Carbon–carbon interaction and the Darken step in a Cr-graded steel joint

1. Conventions

- Solute 1: interstitial carbon. x₁ = carbon atoms per metal atom.
- Solute 2: substitutional chromium. x₂ = fraction of the metal atoms that are Cr.
- n = metal atoms per volume, uniform and at rest. Fluxes are measured relative to the metal lattice.
- The joint plane is z = 0. L and R mark its left and right faces.
- Activity of carbon: ln a₁ = ln x₁ + ε₁₁x₁ + ε₁₂x₂ + constant, with the same constant on both sides.
- One solid solution throughout, without precipitates, at constant temperature, with 1 + ε₁₁x₁ > 0.

The carbon flux is driven by its own activity gradient, with one constant D on both sides:

J₁ = −nD x₁ ∂(ln a₁)/∂z = −n(D₁₁ ∂x₁/∂z + D₁₂ ∂x₂/∂z)

D₁₁ = D(1 + ε₁₁x₁), D₁₂ = Dε₁₂x₁

D₁₂/D₁₁ = ε₁₂x₁/(1 + ε₁₁x₁)

2. Where the assumption enters

Chromium is taken as immobile, so x₂ keeps its jump Δx₂ = x₂R − x₂L at z = 0. Treat the jump as the limit of a thin layer. Across the layer

Δ ln a₁ = −∫ J₁/(nDx₁) dz.

With J₁ bounded and x₁ bounded away from zero, the integral vanishes with the layer thickness. Hence a₁ is continuous. Write ρ = ln(x₁R/x₁L) and s = −ε₁₂Δx₂. Then

ρ + ε₁₁(x₁R − x₁L) = s.   (1)

The familiar step ρ = s follows on setting ε₁₁ = 0. This is the assumption examined here: carbon atoms do not interact with one another.

3. Profile with the assumption in force

Both sides start at x₁ = x₀ and are semi-infinite. For ε₁₁ = 0 each side obeys Fick's second law with diffusivity D:

z > 0: x₁ = x₀ + (x₁R − x₀) erfc[z/(2√(Dt))]
z < 0: x₁ = x₀ + (x₁L − x₀) erfc[−z/(2√(Dt))]

Fluxes at the two faces:

J₁(0⁺) = n(x₁R − x₀)√(D/(πt))
J₁(0⁻) = −n(x₁L − x₀)√(D/(πt))

Equating them gives x₁R + x₁L = 2x₀. With x₁R/x₁L = eˢ,

x₁R = 2x₀/(1 + e⁻ˢ), x₁L = 2x₀/(1 + eˢ)

x₁R − x₁L = 2x₀ tanh(s/2).   (2)

For s > 0 the flux at the joint is positive, from the carbon-poor face to the carbon-rich face. This is uphill diffusion.

4. First correction

Drop the assumption and let g = ε₁₁x₀ be small. From the definition of ρ,

x₁R − x₁L = (x₁R + x₁L) tanh(ρ/2).

The tails now have diffusivity D(1 + g x₁/x₀), so they depart from erfc at order g. The equations and initial state still admit a profile in z/√t alone, so the face values stay constant in time. Take them to depend smoothly on g:

x₁R + x₁L = x₀(2 + kg + …),

where k depends on s. Equation (1) becomes

ρ = s − g(2 + kg + …) tanh(ρ/2).

The coefficient k enters at order g². To first order its value is not needed:

ρ = s − 2ε₁₁x₀ tanh(s/2).   (3)

Consequences:

- For ε₁₁ > 0 the correction opposes s, so repulsion between carbon atoms reduces the step.
- The fractional reduction is 2g tanh(s/2)/s. Since tanh y < y for y > 0, it is below g for g > 0 and s ≠ 0.
- For s → 0 the fraction tends to g. This matches the differential form at constant activity, dx₁/dx₂ = −D₁₂/D₁₁, which gives ρ ≈ s/(1 + g) ≈ s(1 − g).

5. Size in the joint

Take a model Fe–C–Cr joint with x₀ = 0.01, x₂L = 0.02 and x₂R = 0.12. The interaction coefficients are assumed: ε₁₁ = 8 and ε₁₂ = −6.

Without carbon–carbon interaction:
- s = 0.600
- x₁R/x₁L = 1.82
- x₁L = 0.00709, x₁R = 0.0129

With the first correction:
- g = 0.0800
- change of the logarithmic step = −0.0466
- ρ = 0.553
- x₁R/x₁L = e^ρ = 1.74

The logarithmic step shrinks by 7.77 %. Carbon still accumulates on the Cr-rich face.

The fractional reduction of the logarithmic step, to first order in g, is plotted against s with g fixed at 8.00 %. It starts at g for small s and falls as s grows, to 3.86 % at s = 4. The model joint, at s = 0.600, still lies close to the small-s limit.

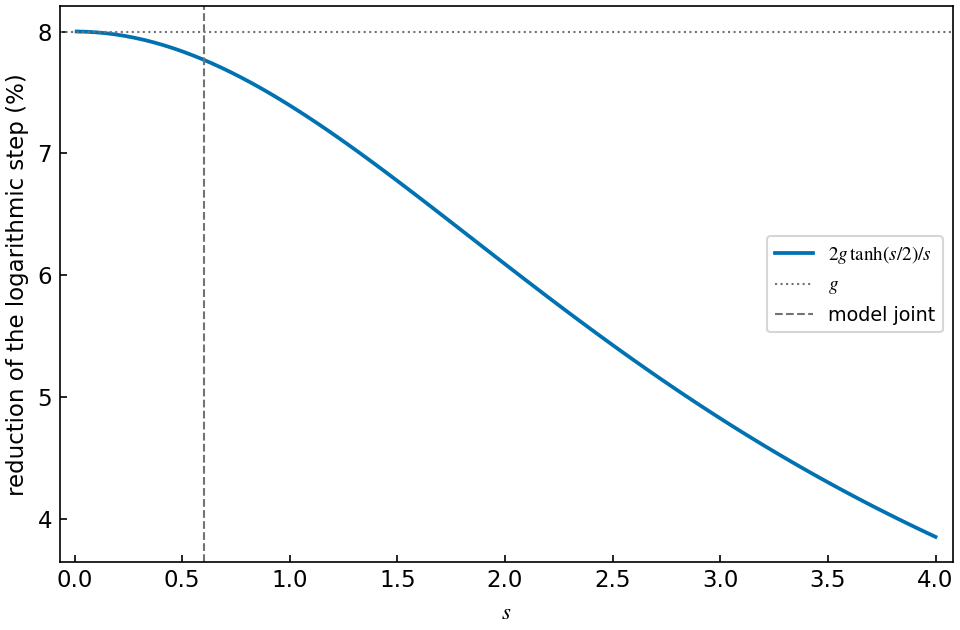

At fixed s the correction is proportional to x₀. In this model the first-order term reaches one tenth of s at

x₀ = s/[20ε₁₁ tanh(s/2)] = 0.0129.